\section{The Thouless form of the quasiparticle vacuum}

A Bogoliubov transformation replaces the annihilation operators of a system of identical particles by linear combinations of annihilation and creation operators. The state annihilated by all the new operators is the quasiparticle vacuum. Under the premises stated below it is the exponential of a pair creation operator acting on the empty state. We derive this form for fermions and bosons together, express the pair amplitudes and the normalisation through the matrices of the transformation, and evaluate them for a model gas of fermionic atoms bound into molecules.

\subsection{Premises and conventions}

Consider a finite number $M$ of orthonormal single-particle modes with annihilation operators $c_k$ and creation operators $c_k^\dagger$. Let $s=+1$ for bosons and $s=-1$ for fermions, and write $[P,Q]_s=PQ-sQP$. A bracket without a subscript is the ordinary commutator for either statistics. The operators obey
\begin{equation}
[c_k,c_l^\dagger]_s=\delta_{kl},\qquad [c_k,c_l]_s=[c_k^\dagger,c_l^\dagger]_s=0 .
\label{eq:ccr}
\end{equation}
Since $s^2=1$, reversing the order gives $[c_l^\dagger,c_k]_s=-s\,\delta_{kl}$. The empty state $|0\rangle$ is normalised and satisfies $c_k|0\rangle=0$. The occupation-number states built on it form an orthonormal basis of Fock space, and $\hat N=\sum_k c_k^\dagger c_k$ counts the particles.

For a matrix, the star denotes complex conjugation of each element, $T$ the transpose, and the dagger both operations together. In vector notation $c$ and $c^\dagger$ are both columns of operators. The quasiparticle operators are defined by two complex $M\times M$ matrices $U$ and $V$ through $b=U^\dagger c+V^\dagger c^\dagger$, that is,
\begin{equation}
b_k=\sum_l\bigl(U_{lk}^*c_l+V_{lk}^*c_l^\dagger\bigr),\qquad
b_k^\dagger=\sum_l\bigl(U_{lk}c_l^\dagger+V_{lk}c_l\bigr).
\label{eq:b}
\end{equation}
The same definition, with the same plus sign, is used for both statistics. We make two premises: the transformation is canonical, meaning that the $b_k$ and $b_k^\dagger$ obey the relations \eqref{eq:ccr}, and $U$ is invertible. We seek a normalised state $|\Phi\rangle$ with
\begin{equation}
b_k|\Phi\rangle=0,\qquad k=1,\dots,M .
\label{eq:vac}
\end{equation}

\subsection{The pair matrix}

Inserting \eqref{eq:b} into the brackets and using \eqref{eq:ccr} gives
\begin{align}
[b_k,b_m^\dagger]_s&=\sum_l\bigl(U_{lk}^*U_{lm}-sV_{lk}^*V_{lm}\bigr),\\
[b_k,b_m]_s&=\sum_l\bigl(U_{lk}^*V_{lm}^*-sV_{lk}^*U_{lm}^*\bigr).
\end{align}
The first bracket must equal $\delta_{km}$ and the second must vanish. After complex conjugation of the second condition, the first premise reads
\begin{equation}
U^\dagger U-sV^\dagger V=1,\qquad U^TV=sV^TU .
\label{eq:canon}
\end{equation}
For bosons the first relation gives $\|Ux\|^2=\|x\|^2+\|Vx\|^2$ for every column $x$. Hence $U$ has no null vector, and its invertibility follows from the first premise. For fermions the relation is $\|Ux\|^2=\|x\|^2-\|Vx\|^2$, and invertibility is a separate assumption.

Because $U^\dagger$ is invertible, it can be factored out of the quasiparticle operators:
\begin{equation}
b=U^\dagger\bigl(c-Zc^\dagger\bigr),\qquad
Z=-(U^\dagger)^{-1}V^\dagger=-(VU^{-1})^\dagger .
\label{eq:Zdef}
\end{equation}
This defines the pair matrix $Z$. Multiply the second relation of \eqref{eq:canon} by $(U^T)^{-1}$ from the left and by $U^{-1}$ from the right. The result is $VU^{-1}=s\,(VU^{-1})^T$. Taking its adjoint, and using its complex conjugate in \eqref{eq:Zdef}, we find
\begin{equation}
Z^T=sZ,\qquad Z=-s\,(VU^{-1})^* .
\label{eq:Zsym}
\end{equation}
Thus $Z=(VU^{-1})^*$ is antisymmetric for fermions, and $Z=-(VU^{-1})^*$ is symmetric for bosons.

Next multiply the first relation of \eqref{eq:canon} by $(U^\dagger)^{-1}$ from the left and by $U^{-1}$ from the right. Since $(VU^{-1})^\dagger(VU^{-1})=ZZ^\dagger$, this gives
\begin{equation}
1-sZZ^\dagger=(UU^\dagger)^{-1},\qquad
\det(1-sZZ^\dagger)=|\det U|^{-2}.
\label{eq:ZZ}
\end{equation}
The matrix $(UU^\dagger)^{-1}$ is positive definite. The eigenvalues of $ZZ^\dagger$ are the squares of the singular values $z_j$ of $Z$, so $1-sz_j^2>0$ for every $j$. For fermions this inequality places no restriction on $z_j$. For bosons it states that every singular value of $Z$ is below $1$.

\subsection{Solution of the vacuum condition}

By \eqref{eq:Zdef} and the invertibility of $U^\dagger$, the conditions \eqref{eq:vac} are equivalent to
\begin{equation}
c_m|\Phi\rangle=\sum_l Z_{ml}\,c_l^\dagger|\Phi\rangle,\qquad m=1,\dots,M .
\label{eq:cond}
\end{equation}
Decompose the state into components of definite particle number, $|\Phi\rangle=\sum_{N\ge0}|\Phi_N\rangle$ with $\hat N|\Phi_N\rangle=N|\Phi_N\rangle$. The left side of \eqref{eq:cond} lowers the particle number by one and the right side raises it by one. Comparing the components with $N-1$ particles gives
\begin{equation}
c_m|\Phi_N\rangle=\sum_l Z_{ml}\,c_l^\dagger|\Phi_{N-2}\rangle,\qquad N\ge1,
\label{eq:sector}
\end{equation}
where $|\Phi_{-1}\rangle=0$. Introduce the pair creation operator
\begin{equation}
A=\frac12\sum_{k,l}Z_{kl}\,c_k^\dagger c_l^\dagger .
\label{eq:A}
\end{equation}
Apply $c_m^\dagger$ to \eqref{eq:sector} and sum over $m$. The number operator appears on the left and twice the operator $A$ on the right, so that
\begin{equation}
\frac N2\,|\Phi_N\rangle=A|\Phi_{N-2}\rangle .
\label{eq:rec}
\end{equation}
For $N=1$ this says that $|\Phi_1\rangle=0$, and by induction every component with odd $N$ vanishes. For $N=2p$ it says that $|\Phi_{2p}\rangle=A|\Phi_{2p-2}\rangle/p$. The sector without particles is one-dimensional, so $|\Phi_0\rangle=\mathcal N|0\rangle$ with a number $\mathcal N$, and iteration gives
\begin{equation}
|\Phi_{2p}\rangle=\mathcal N\,\frac{A^p}{p!}|0\rangle,\qquad
|\Phi\rangle=\mathcal N\,e^{A}|0\rangle .
\label{eq:form}
\end{equation}
Any solution therefore has this form, and the vacuum is unique up to a constant factor.

Equation \eqref{eq:rec} is a sum of the $M$ conditions \eqref{eq:sector}, so it remains to verify that \eqref{eq:form} satisfies each of them. Moving $c_m$ through two creation operators with \eqref{eq:ccr} gives
\begin{equation}
c_m c_k^\dagger c_l^\dagger
=\delta_{mk}c_l^\dagger+s\,\delta_{ml}c_k^\dagger+c_k^\dagger c_l^\dagger c_m .
\end{equation}
The last term has the coefficient $s^2=1$, so an ordinary commutator results for both statistics:
\begin{equation}
[c_m,A]=\frac12\sum_l\bigl(Z_{ml}+sZ_{lm}\bigr)c_l^\dagger=\sum_l Z_{ml}\,c_l^\dagger .
\label{eq:comm}
\end{equation}
The second equality uses the symmetry \eqref{eq:Zsym}. Each $c_l^\dagger$ commutes with $A$, because passing two creation operators produces the factor $s^2$. The $p$ terms in the expansion of $[c_m,A^p]$ are therefore equal, and with $c_m|0\rangle=0$ we obtain
\begin{equation}
c_m\frac{A^p}{p!}|0\rangle=\sum_l Z_{ml}\,c_l^\dagger\,\frac{A^{p-1}}{(p-1)!}|0\rangle,\qquad p\ge1 .
\end{equation}
This is \eqref{eq:sector} for even $N$; for odd $N$ both sides of \eqref{eq:sector} vanish. For fermions the exponential series terminates, since no state holds more than $M$ particles. For bosons its convergence follows from the calculation of the norm, for which we first bring $Z$ to a normal form.

\subsection{Normal form of the pair matrix}

We construct an orthonormal basis adapted to the antilinear map $x\mapsto Zx^*$. Equation \eqref{eq:Zsym} implies $Z^*=sZ^\dagger$, so applying this map twice gives $x\mapsto sZZ^\dagger x$. Let $x$ be a unit eigenvector of $ZZ^\dagger$ with eigenvalue $z^2$, where $z>0$, and put $x'=Zx^*/z$. Then
\begin{equation}
Zx^*=z\,x',\qquad Zx'^*=s\,z\,x,\qquad
\|x'\|^2=\frac{(x^\dagger ZZ^\dagger x)^*}{z^2}=1 .
\end{equation}

For fermions, $x^\dagger x'=x^\dagger Zx^*/z=0$, because the quadratic form of an antisymmetric matrix vanishes. The vectors $w_1=x'$ and $w_2=x$ are then orthonormal and satisfy $Zw_2^*=zw_1$ and $Zw_1^*=-zw_2$. For bosons, let $w_1$ be the normalised sum $x+x'$, or take $w_1=ix$ if that sum is zero. In both cases $Zw_1^*=zw_1$.

If a vector $x''$ is orthogonal to the vectors $w_j$ just found, then $w_j^\dagger Zx''^*=s\,x''^\dagger Zw_j^*=0$, since $Zw_j^*$ lies in their span. The antilinear map thus leaves the orthogonal complement invariant, and so does its square $sZZ^\dagger$. The construction can be repeated within the complement until $ZZ^\dagger$ vanishes on what remains. On that remainder $Z^\dagger x=0$, hence $Zx^*=s(Z^\dagger x)^*=0$, and any orthonormal basis of it completes the set.

Let $W$ be the unitary matrix with columns $w_j$. The relations above determine $\Lambda=W^\dagger ZW^*$, and we have
\begin{equation}
Z=W\Lambda W^T,\qquad
\Lambda=
\begin{cases}
\displaystyle\bigoplus_j\begin{pmatrix}0&z_j\\-z_j&0\end{pmatrix}\oplus 0 & \text{for fermions},\\[3ex]
\operatorname{diag}(z_1,\dots,z_M) & \text{for bosons},
\end{cases}
\label{eq:normal}
\end{equation}
with $z_j\ge0$ and a zero block that may be absent. Since $ZZ^\dagger=W\Lambda\Lambda^\dagger W^\dagger$, each fermionic block contributes the eigenvalue $z_j^2$ to $ZZ^\dagger$ twice, whereas each bosonic entry contributes it once.

Define new modes by $d_j^\dagger=\sum_k W_{kj}c_k^\dagger$. Because $W$ is unitary, they obey \eqref{eq:ccr}, and $d_j|0\rangle=0$. Substituting \eqref{eq:normal} into \eqref{eq:A} gives $A=\frac12\sum_{i,j}\Lambda_{ij}d_i^\dagger d_j^\dagger$, or
\begin{equation}
A=\sum_j z_j\,d_{2j-1}^\dagger d_{2j}^\dagger\quad\text{(fermions)},\qquad
A=\frac12\sum_j z_j\,(d_j^\dagger)^2\quad\text{(bosons)}.
\label{eq:Adiag}
\end{equation}
The terms of either sum commute and act on different modes, so $e^A$ factorises.

\subsection{The norm}

For $t\ge0$ let $S(t)$ be the squared norm of $e^{\sqrt t\,A}|0\rangle$. Components with different particle numbers are orthogonal, and therefore
\begin{equation}
S(t)=\sum_{p\ge0}\frac{t^p}{(p!)^2}\,\bigl\|A^p|0\rangle\bigr\|^2 .
\label{eq:S}
\end{equation}
Normalisation of \eqref{eq:form} requires $|\mathcal N|^2S(1)=1$.

For fermions the square of each term in \eqref{eq:Adiag} is zero, so
\begin{equation}
e^{\sqrt t\,A}|0\rangle=\prod_j\bigl(1+\sqrt t\,z_j\,d_{2j-1}^\dagger d_{2j}^\dagger\bigr)|0\rangle .
\end{equation}
Multiplying out yields one occupation-number state for each subset of the blocks. These states are orthonormal, and adding the squares of their coefficients gives
\begin{equation}
S(t)=\prod_j\bigl(1+tz_j^2\bigr)=\det\bigl(1+tZZ^\dagger\bigr)^{1/2}.
\label{eq:Sf}
\end{equation}
The square root arises because each factor occurs twice in the determinant.

For bosons, $(d_j^\dagger)^{2p}|0\rangle$ has the squared norm $(2p)!$. Mode $j$ therefore contributes the factor
\begin{equation}
\sum_{p\ge0}\frac{(2p)!}{(p!)^2}\Bigl(\frac{tz_j^2}{4}\Bigr)^p
=\sum_{p\ge0}\binom{-1/2}{p}\bigl(-tz_j^2\bigr)^p
=\bigl(1-tz_j^2\bigr)^{-1/2}.
\end{equation}
This binomial series converges for $tz_j^2<1$. We showed after \eqref{eq:ZZ} that every $z_j<1$, so it converges on an interval that extends beyond $t=1$. Taking the product over the modes,
\begin{equation}
S(t)=\prod_j\bigl(1-tz_j^2\bigr)^{-1/2}=\det\bigl(1-tZZ^\dagger\bigr)^{-1/2}.
\label{eq:Sb}
\end{equation}
Both $S(1)$ and $S'(1)$ are finite. The state $e^A|0\rangle$ thus has a finite norm and a finite mean particle number. It follows that the $c_l$ and $c_l^\dagger$ map it to vectors of finite norm, and that \eqref{eq:vac}, verified above in each sector, holds as an equation in Fock space.

Equations \eqref{eq:Sf} and \eqref{eq:Sb} combine with \eqref{eq:ZZ} into
\begin{equation}
S(t)=\det\bigl(1-stZZ^\dagger\bigr)^{-s/2},\qquad S(1)=|\det U|^{s}.
\label{eq:Sall}
\end{equation}
We fix the free phase by taking $\langle0|\Phi\rangle=\mathcal N$ positive, so that $\mathcal N=|\det U|^{-s/2}$. This completes the derivation of the Thouless form. For finitely many modes and a canonical transformation \eqref{eq:b} with invertible $U$, the normalised quasiparticle vacuum of fermions is
\begin{equation}
|\Phi\rangle=|\det U|^{1/2}\exp\Bigl[\frac12\sum_{k,l}Z_{kl}c_k^\dagger c_l^\dagger\Bigr]|0\rangle,\qquad
Z=(VU^{-1})^*=-Z^T,
\label{eq:thf}
\end{equation}
and that of bosons is
\begin{equation}
|\Phi\rangle=|\det U|^{-1/2}\exp\Bigl[\frac12\sum_{k,l}Z_{kl}c_k^\dagger c_l^\dagger\Bigr]|0\rangle,\qquad
Z=-(VU^{-1})^*=Z^T,
\label{eq:thb}
\end{equation}
where the bosonic $Z$ has all its singular values below $1$.

\subsection{Consequences}

A unitary mixing of the quasiparticles among themselves, $b\to C^\dagger b$, replaces $U$ and $V$ by $UC$ and $VC$. It changes neither $VU^{-1}$ nor $|\det U|$, and hence leaves the vacuum unchanged. Conversely, let any $Z$ with $Z^T=sZ$ be given, with singular values below $1$ in the bosonic case. The matrices $U=(1-sZZ^\dagger)^{-1/2}$ and $V=-Z^\dagger U$ satisfy \eqref{eq:canon} and return this $Z$ in \eqref{eq:Zdef}. Every such pair exponential is therefore a quasiparticle vacuum.

The invertibility of $U$ is also necessary for the fermionic form. Suppose that $Ux=0$ for a unit vector $x$. Then $\|Vx\|=1$ by \eqref{eq:canon}, and
\begin{equation}
f^\dagger=\sum_k x_k^*b_k=\sum_l (Vx)_l^*\,c_l^\dagger
\end{equation}
is the creation operator of a normalised mode. A quasiparticle vacuum obeys $f^\dagger|\Phi\rangle=0$, so $|\Phi\rangle=(ff^\dagger+f^\dagger f)|\Phi\rangle=f^\dagger f|\Phi\rangle$. The mode is occupied with certainty and $\langle0|\Phi\rangle=0$. Since $\langle0|e^A|0\rangle=1$, such a state is not a multiple of $e^A|0\rangle$.

For invertible $U$, let $P_p$ be the probability of finding $p$ pairs, that is, $2p$ particles. Equations \eqref{eq:form} and \eqref{eq:S} give its generating function and the probability of the empty state,
\begin{equation}
\sum_p P_p\,t^p=\frac{S(t)}{S(1)},\qquad P_0=|\det U|^{-s}.
\label{eq:gen}
\end{equation}
The mean $N_{\rm p}$ and the variance $\sigma^2$ of the pair number follow by applying $t\,d/dt$ once and twice to $\ln S(t)=-\frac s2\operatorname{Tr}\ln(1-stZZ^\dagger)$ at $t=1$:
\begin{equation}
N_{\rm p}=\frac12\operatorname{Tr}\bigl[ZZ^\dagger(1-sZZ^\dagger)^{-1}\bigr],\qquad
\sigma^2=\frac12\operatorname{Tr}\bigl[ZZ^\dagger(1-sZZ^\dagger)^{-2}\bigr].
\label{eq:mom}
\end{equation}
With \eqref{eq:ZZ} and $Z^\dagger U=-V$, the first formula becomes $\langle\hat N\rangle=2N_{\rm p}=\operatorname{Tr}V^\dagger V$. Comparing the two traces eigenvalue by eigenvalue shows that, for $Z\ne0$, the variance is smaller than the mean for fermions and larger than the mean for bosons.

\subsection{Illustration: the molecular limit of paired $^{40}$K atoms}

Consider a uniform model gas of fermionic $^{40}$K atoms of mass $m$ in two internal states $\uparrow$ and $\downarrow$, with an assumed total density $n$. The modes are plane waves in a periodic box of volume $\Omega$, with energies $\varepsilon_k=\frac12\hbar^2k^2/m$. A cutoff on $|\mathbf k|$ keeps their number finite. The assumed interaction, of strength $g<0$, is
\begin{equation}
H_{\rm int}=\frac g\Omega\sum_{\mathbf k,\mathbf k'}
c_{\mathbf k\uparrow}^\dagger c_{-\mathbf k\downarrow}^\dagger c_{-\mathbf k'\downarrow}c_{\mathbf k'\uparrow}.
\end{equation}
A molecule at rest is created by $B^\dagger=\sum_{\mathbf k}\varphi_k c_{\mathbf k\uparrow}^\dagger c_{-\mathbf k\downarrow}^\dagger$. We write its binding energy as $E_b=\hbar^2/ma^2$, where the length $a$ is an assumed parameter. The two-atom Schr\"odinger equation, $(2\varepsilon_k+E_b)\varphi_k=-(g/\Omega)\sum_{\mathbf k'}\varphi_{k'}$, then gives
\begin{equation}
\varphi_k\propto\frac1{1+k^2a^2},\qquad
-\frac1g=\frac1\Omega\sum_{\mathbf k}\frac1{2\varepsilon_k+E_b}.
\label{eq:mol}
\end{equation}

As a further premise of the model, the many-atom state is the ground state of the quadratic mean-field Hamiltonian
\begin{equation}
H=\sum_{\mathbf k}\Bigl[\xi_k\bigl(c_{\mathbf k\uparrow}^\dagger c_{\mathbf k\uparrow}+c_{-\mathbf k\downarrow}^\dagger c_{-\mathbf k\downarrow}\bigr)
-\Delta\bigl(c_{\mathbf k\uparrow}^\dagger c_{-\mathbf k\downarrow}^\dagger+c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}\bigr)\Bigr],
\end{equation}
where $\xi_k=\varepsilon_k-\mu$. The chemical potential $\mu$ and the pair field $\Delta>0$ are fixed by $n=2N_{\rm p}/\Omega$ and $\Delta=-(g/\Omega)\sum_{\mathbf k}\langle c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}\rangle$. Put $E_k=(\xi_k^2+\Delta^2)^{1/2}$ and
\begin{equation}
b_{\mathbf k\uparrow}=u_kc_{\mathbf k\uparrow}-v_kc_{-\mathbf k\downarrow}^\dagger,\qquad
b_{-\mathbf k\downarrow}=u_kc_{-\mathbf k\downarrow}+v_kc_{\mathbf k\uparrow}^\dagger,
\end{equation}
with positive $u_k$ and $v_k$ such that $u_k^2+v_k^2=1$, $u_k^2-v_k^2=\xi_k/E_k$ and $2u_kv_k=\Delta/E_k$. Substitution shows that the term of $H$ with label $\mathbf k$ equals $E_k(b_{\mathbf k\uparrow}^\dagger b_{\mathbf k\uparrow}+b_{-\mathbf k\downarrow}^\dagger b_{-\mathbf k\downarrow})+\xi_k-E_k$. As $E_k>0$, the ground state is the quasiparticle vacuum.

In the ordered pair of modes $(\mathbf k\uparrow,-\mathbf k\downarrow)$, comparison with \eqref{eq:b} gives the blocks
\begin{equation}
U_k=u_k\begin{pmatrix}1&0\\0&1\end{pmatrix},\quad
V_k=v_k\begin{pmatrix}0&1\\-1&0\end{pmatrix},\quad
Z_k=z_k\begin{pmatrix}0&1\\-1&0\end{pmatrix},
\end{equation}
with $z_k=v_k/u_k=\Delta/(\xi_k+E_k)$. Since $\det U=\prod_{\mathbf k}u_k^2$, the Thouless form \eqref{eq:thf} becomes
\begin{equation}
|\Phi\rangle=\Bigl(\prod_{\mathbf k}u_k\Bigr)
\exp\Bigl[\sum_{\mathbf k}z_kc_{\mathbf k\uparrow}^\dagger c_{-\mathbf k\downarrow}^\dagger\Bigr]|0\rangle
=\prod_{\mathbf k}\bigl(u_k+v_kc_{\mathbf k\uparrow}^\dagger c_{-\mathbf k\downarrow}^\dagger\bigr)|0\rangle .
\end{equation}
In this state $\langle c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}\rangle=u_kv_k=\Delta/2E_k$. Eliminating $g$ between the condition on $\Delta$ and \eqref{eq:mol} leaves
\begin{equation}
\frac1\Omega\sum_{\mathbf k}\Bigl[\frac1{2E_k}-\frac1{2\varepsilon_k+E_b}\Bigr]=0 .
\label{eq:gap}
\end{equation}

We evaluate quantities per volume in the limit of a large box, where $\Omega^{-1}\sum_{\mathbf k}$ becomes $(2\pi^2)^{-1}\int k^2\,dk$, and remove the cutoff at fixed $E_b$. We seek a solution with $\mu=-\frac12\hbar^2\kappa^2/m<0$ and define
\begin{equation}
y=\frac k\kappa,\qquad r=\frac\Delta{|\mu|},\qquad q=1+y^2,\qquad \omega=\sqrt{q^2+r^2},
\end{equation}
so that $z=r/(q+\omega)$. In \eqref{eq:gap}, add and subtract $1/2\xi_k$ and use $\int_0^\infty k^2[(k^2+\kappa^2)^{-1}-(k^2+a^{-2})^{-1}]\,dk=\frac\pi2(a^{-1}-\kappa)$. The equation becomes $\frac\pi2(a^{-1}-\kappa)=\kappa G$, or
\begin{equation}
\kappa a=\frac1{1+2G/\pi},\qquad
G=\int_0^\infty y^2\Bigl(\frac1q-\frac1\omega\Bigr)dy=\int_0^\infty\frac{r^2y^2\,dy}{q\omega(\omega+q)} .
\label{eq:kappa}
\end{equation}
By \eqref{eq:gen} and \eqref{eq:mom}, the quantities $-\ln P_0$, $N_{\rm p}$ and $\sigma^2$ are the products of $\Omega\kappa^3/(2\pi^2)$ with, respectively,
\begin{align}
I_0&=\int_0^\infty y^2\ln(1+z^2)\,dy=\frac{2r^2}3\int_0^\infty\frac{y^4\,dy}{\omega^2(\omega+q)},\\
I_1&=\int_0^\infty\frac{y^2z^2\,dy}{1+z^2}=\frac{r^2}2\int_0^\infty\frac{y^2\,dy}{\omega(\omega+q)},\\
I_2&=\int_0^\infty\frac{y^2z^2\,dy}{(1+z^2)^2}=\frac{r^2}4\int_0^\infty\frac{y^2\,dy}{\omega^2}.
\end{align}
The second form of $I_0$ follows by partial integration with $dz/dy=-2yz/\omega$; the boundary term vanishes because $z$ falls as $y^{-2}$. The density condition is now one equation for $r$,
\begin{equation}
na^3=\frac{I_1}{\pi^2(1+2G/\pi)^3},
\label{eq:dens}
\end{equation}
and the Thouless prefactor is $|\det U|^{1/2}=\exp[-N_{\rm p}I_0/2I_1]$.

The molecular limit is $r\to0$. Since $q\ge1$, we have $z=(r/2q)[1+O(r^2)]$ uniformly in $y$. The integrals of $y^2q^{-2}$, $y^2q^{-3}$ and $y^2q^{-4}$ over $y>0$ equal $\pi/4$, $\pi/16$ and $\pi/32$. To leading order they give $G=\pi r^2/32$ and $I_1=\pi r^2/16$, so that $\kappa a\to1$ and $r^2=16\pi na^3$. The normalised amplitude in \eqref{eq:mol} is $\varphi_k=(8\pi a^3/\Omega)^{1/2}/(1+k^2a^2)$, and to the same order
\begin{equation}
z_k=\frac{\sqrt{4\pi na^3}}{1+k^2a^2}=\sqrt{N_{\rm p}}\,\varphi_k,\qquad A=\sqrt{N_{\rm p}}\,B^\dagger .
\label{eq:limit}
\end{equation}
The pair matrix has become proportional to the wave function of one molecule. The generating function \eqref{eq:gen} equals $\prod_{\mathbf k}[1+(t-1)v_k^2]$. Since $v_k^2\le r^2/4$, it tends to $e^{(t-1)N_{\rm p}}$ as $r\to0$ at fixed $N_{\rm p}$. The number of molecules then has a Poisson distribution, and the prefactor tends to $e^{-N_{\rm p}/2}$.

The first corrections follow from \eqref{eq:kappa} and from the leading terms $I_0-I_1=\frac12\int y^2z^4\,dy$ and $I_1-I_2=\int y^2z^4\,dy$, where $\int y^2z^4\,dy=(\pi/32)(r/2)^4$ to this order. To first order in $na^3$,
\begin{equation}
1+\frac{2\mu}{E_b}=2\pi na^3,\qquad
\frac{-\ln P_0}{N_{\rm p}}-1=\frac\pi4na^3,\qquad
1-\frac{\sigma^2}{N_{\rm p}}=\frac\pi2na^3 .
\label{eq:first}
\end{equation}

Take $m=39.96$ amu and the assumed values $a=50$ nm and $n=10^{13}$ cm$^{-3}$. Then $na^3=0.00125$ and $E_b/h=101.2$ kHz. Numerical solution of \eqref{eq:dens} gives $r=0.253$, from which $\mu/h=-50.19$ kHz and $\Delta/h=12.7$ kHz. The largest singular value of $Z$ belongs to $k=0$ and is $z_0=0.1245$, compared with $0.1253$ from \eqref{eq:limit}. The occupation of each of the two modes at $k=0$ is $v_0^2=0.0153$. The table gives the departures from the molecular limit in percent, from the integrals and from \eqref{eq:first}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Integrals & First order\\
\hline
$1+2\mu/E_b=1-(\kappa a)^2$ & 0.783 & 0.785\\
$-\ln P_0/N_{\rm p}-1=I_0/I_1-1$ & 0.0969 & 0.0982\\
$1-\sigma^2/N_{\rm p}=1-I_2/I_1$ & 0.193 & 0.196\\
\hline
\end{tabular}
\end{center}

In each row the two entries agree to within 3 percent of their value. For this model gas the Thouless prefactor is $|\det U|^{1/2}=\exp(-0.50048\,N_{\rm p})$, and the variance of the number of pairs is $0.99807\,N_{\rm p}$, against $\exp(-N_{\rm p}/2)$ and $N_{\rm p}$ for a Poisson distribution of molecules.

The plot below shows the departures $1+2\mu/E_b$, $1-\sigma^2/N_{\rm p}$ and $-\ln P_0/N_{\rm p}-1$, computed from the integrals as functions of $r=\Delta/|\mu|$, together with their leading terms $r^2/8$, $r^2/32$ and $r^2/64$, which follow from \eqref{eq:first} with $r^2=16\pi na^3$. The model gas, marked at $r=0.253$, lies in the range where all three grow nearly as $r^2$. For $r$ of order one and larger they grow more slowly, and the leading terms increasingly overestimate them.

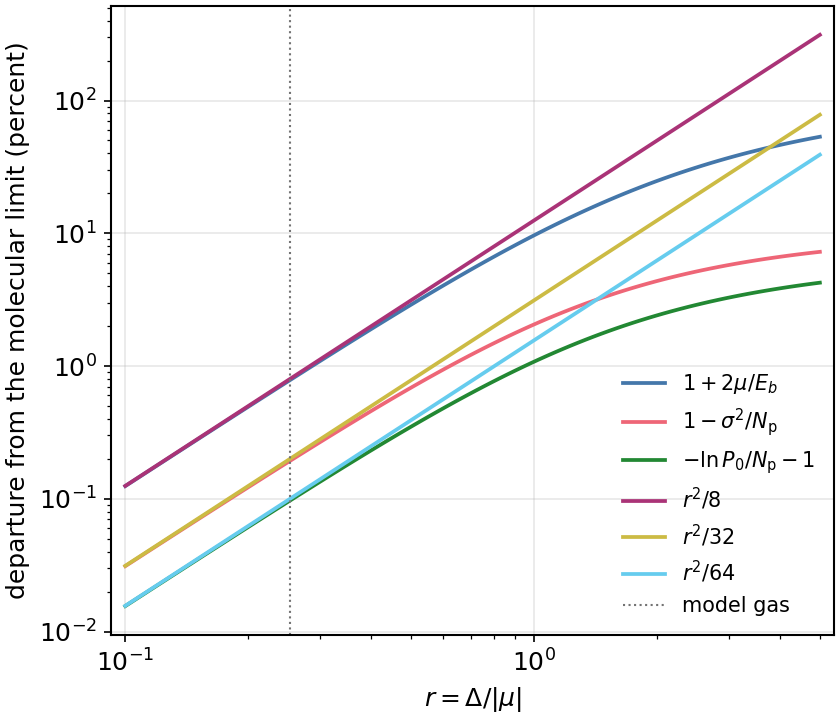

